Dear colleague,

The stringer-clearing overetch $H/h$, derived for a conformal film of thickness $h$ on a step of height $H$, gives a **wrong** recipe when the film has been polished flat before etching. I shall make that mistake on purpose for your 150 nm of polysilicon over a 20 nm isolation-oxide step, and then trace and mend it.

**Premises and the conformal rule**

Put a vertical step at $x=0$. The isolation oxide has its surface at height $z=H$ for $x<0$, and the gate oxide at $z=0$ for $x>0$. We take $H<h$ and each level wider than $2h$. The etch is purely vertical. It removes polysilicon at a constant rate $R$ and uncovered oxide at $R/S$, where $S$ is the selectivity. Neither rate depends on position or on the exposed area.

For the numbers I assume $R=$ 2 nm/s, an allowed loss $d_g=$ 0.5 nm for the gate oxide and $d_i=$ 4 nm for the isolation oxide, and a fraction $a=$ 0.6 of the area covered by isolation oxide. The times and selectivities below belong to this model.

Under these premises each vertical column is etched independently, and a column of polysilicon thickness $T(x)$ clears at time $T(x)/R$. I call the first instant at which any oxide is uncovered the end point, $t_e$, and define the fractional overetch $f$ by stopping at $t_s=(1+f)\,t_e$. The end point and the least overetch that clears the thickest column are then

$$t_e=\frac{T_{\min}}{R},\qquad f=\frac{T_{\max}-T_{\min}}{T_{\min}}. \tag{1}$$

The oxide under a column loses the thickness

$$\Delta(x)=\frac{\max\left[0,\;Rt_s-T(x)\right]}{S}. \tag{2}$$

A conformal film fills all points above the oxide that lie within a distance $h$ of it. Its surface rounds the upper corner of the step in a circular arc of radius $h$, so that

$$T(x)=H+\sqrt{h^2-x^2}\qquad\text{for } 0<x<w, \tag{3}$$

and $T=h$ elsewhere. The arc meets the lower flat where $T=h$, which gives $w=\sqrt{H(2h-H)}=$ 74.8 nm. The strip of polysilicon left within this width at the end point is the stringer. At the step foot $T$ tends to $h+H$, so equations (1) and (2) give

$$f=\frac{H}{h},\qquad S\ge\frac{H}{d}, \tag{4}$$

where $d$ is the allowed loss of an oxide uncovered at the end point. For the conformal film both oxides are uncovered then.

**The wrong attempt**

Now polish the film until its surface is just flat, at $z=h$, and argue as follows.

1. The polish leaves the film on the flat gate oxide $h$ thick, and the buried step is still $H$ high.
2. Since $h$ and $H$ are unchanged, the extreme columns are still $T_{\min}=h$ and $T_{\max}=h+H$.
3. The end point therefore comes at $h/R=$ 75 s, and an overetch $H/h=$ 13.3 % clears the wafer.
4. Both oxides are uncovered at the end point, so the thinner allowance governs and $S\ge H/d_g=$ 40.

The wrong answer is thus to detect the end point, continue for 13.3 % of the elapsed time, and demand a selectivity of 40.

**The symptom**

Follow this recipe with a signal proportional to the volume of polysilicon removed per unit time. At constant $R$ that signal measures the area still covered. Its first drop comes at 65 s, earlier than the predicted 75 s, because the polished film on the isolation oxide is $h-H=$ 130 nm thick. The signal falls to a fraction $1-a=$ 0.4 of its initial value and stays there. It is still on that plateau when the recipe stops the etch at 73.7 s.

The depth etched by then is

$$Rt_s=(h-H)\left(1+\frac{H}{h}\right)=h-\frac{H^2}{h}.$$

The film on the gate oxide began with thickness $h$, so it retains

$$r=\frac{H^2}{h}, \tag{5}$$

which is 2.67 nm. The shape of this residue gives the mistake away. By equation (3), a conformal film stopped at or after its end point leaves nothing farther than $w$ from a step. Here a uniform sheet covers the whole gate oxide, however far from the step you look.

A limit exposes the error on paper too. As $H$ approaches $h$, the film on the isolation oxide vanishes and $t_e$ tends to zero. The wrong recipe adds a finite fraction of this vanishing time and removes nothing, while the full thickness $h$ waits on the gate oxide. The required fraction must diverge in this limit, yet $H/h$ tends to 1.

**The faulty line**

Line 1 is true, and line 2 is the fault. The rule (4) rests on the thickness profile (3), which the polish has removed. The column of height $h+H$ at the step foot has been cut down to $h$, and the columns on the isolation oxide have been cut from $h$ to $h-H$. Their difference is still $H$, but the thinnest column, which sets the end point, is thinner and lies on the isolation oxide alone. Line 3 inherits the wrong denominator, and line 4 assigns the loss to the wrong oxide.

**The mended derivation**

Let the polished surface lie at any height $P$ with $H<P\le h$. The thickness is the surface height minus the oxide height:

$$T(x)=P-H\quad (x<0),\qquad T(x)=P\quad (x>0).$$

The step foot now clears together with the rest of the gate level, at $t_c=P/R$, so no stringer forms. Equation (1) gives

$$t_e=\frac{P-H}{R},\qquad f=\frac{H}{P-H}. \tag{6}$$

For $P=h$ this is $H/(h-H)$, which has the divergence required above. The duration of the overetch is $ft_e=H/R=$ 10 s, the same as for the conformal film. The overetch thus carries over unchanged as a time, although it changes as a fraction.

The fractional overetch $f$ is plotted on a logarithmic scale against the step height $H$, for $h=$ 150 nm, from the conformal rule (4) and from equation (6) with $P=h$. The curves nearly coincide for shallow steps, and at your 20 nm step they give 13.3 % and 15.4 %, close enough for the mistake to pass unnoticed. As $H$ approaches $h$, the overetch that the polished film needs diverges, while the conformal rule never asks for more than the end-point time over again.

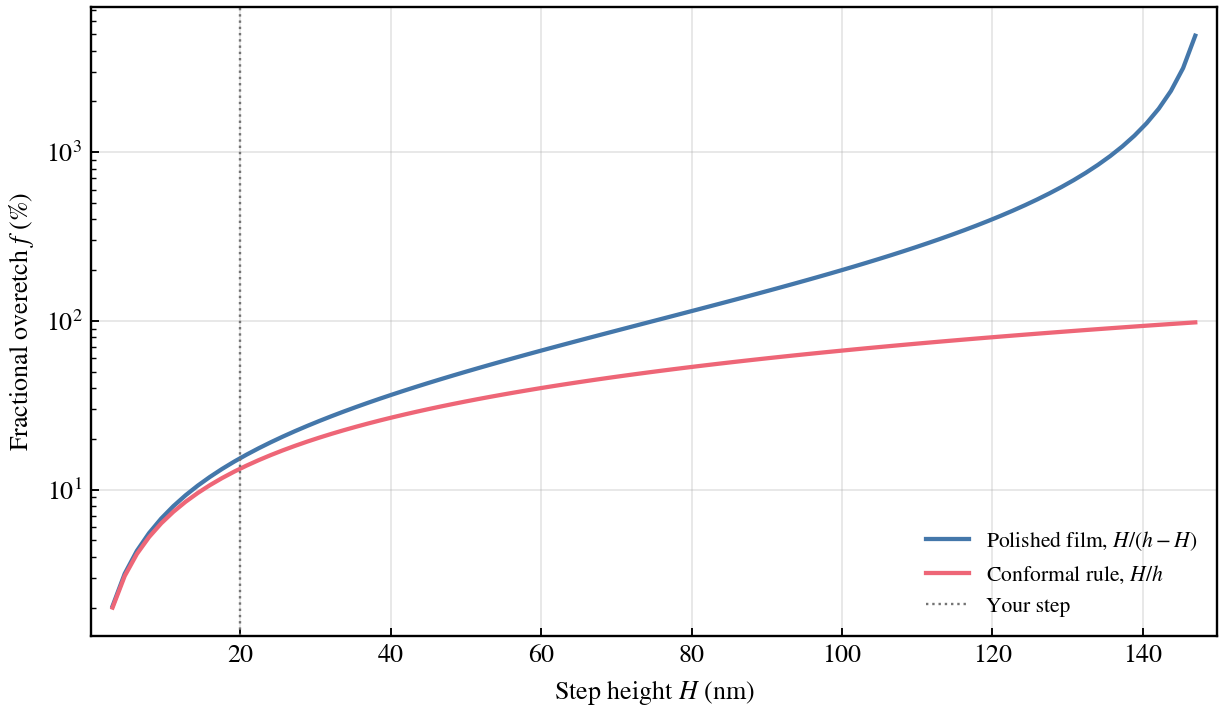

Stopping at $t_c$, equation (2) gives a loss $H/S$ for the isolation oxide and zero for the gate oxide. The selectivity condition is therefore

$$S\ge\frac{H}{d_i}. \tag{7}$$

If you add a further time $\tau$ after $t_c$, both losses grow by $R\tau/S$, and $S$ must be at least the larger of $(H+R\tau)/d_i$ and $R\tau/d_g$. The step height does not enter the gate-oxide condition.

**The size of the error**

For your film, polished to $P=h$, the two recipes compare as follows.

| Quantity | Wrong recipe | Mended recipe |
|---|---|---|
| Fractional overetch (%) | 13.3 | 15.4 |
| Time after the end point (s) | 8.67 | 10 |
| Total etch time (s) | 73.7 | 75 |
| Polysilicon left on the gate oxide (nm) | 2.67 | 0 |
| Least selectivity demanded | 40 | 5.0 |

The wrong overetch falls short by a fraction $H/h$ of the needed one, or 13.3 %. The selectivity demand is overstated by the factor $d_i/d_g=$ 8.0.

A deeper polish enlarges the residue. For general $P$ the wrong recipe leaves

$$r=P-(P-H)\left(1+\frac{H}{h}\right)=\frac{H\,(h-P+H)}{h}, \tag{8}$$

which reduces to equation (5) at $P=h$ and grows as $P$ falls. At $P=$ 120 nm you would need an overetch of 20 %, and the wrong recipe would leave 6.67 nm.

Finally, suppose that with $P=h$ you counted the fraction $H/h$ from the second drop of the signal, at $t_c$. The etch would then run to $(h+H)/R=$ 85 s, which is 10 s after the last polysilicon has gone. By equation (2) the gate oxide would lose $H/S$ and the isolation oxide $2H/S$. At $S=$ 40 these losses are 0.50 nm and 1.0 nm: the isolation loss is doubled, and the whole gate-oxide allowance is spent on a stringer that the polished film does not have.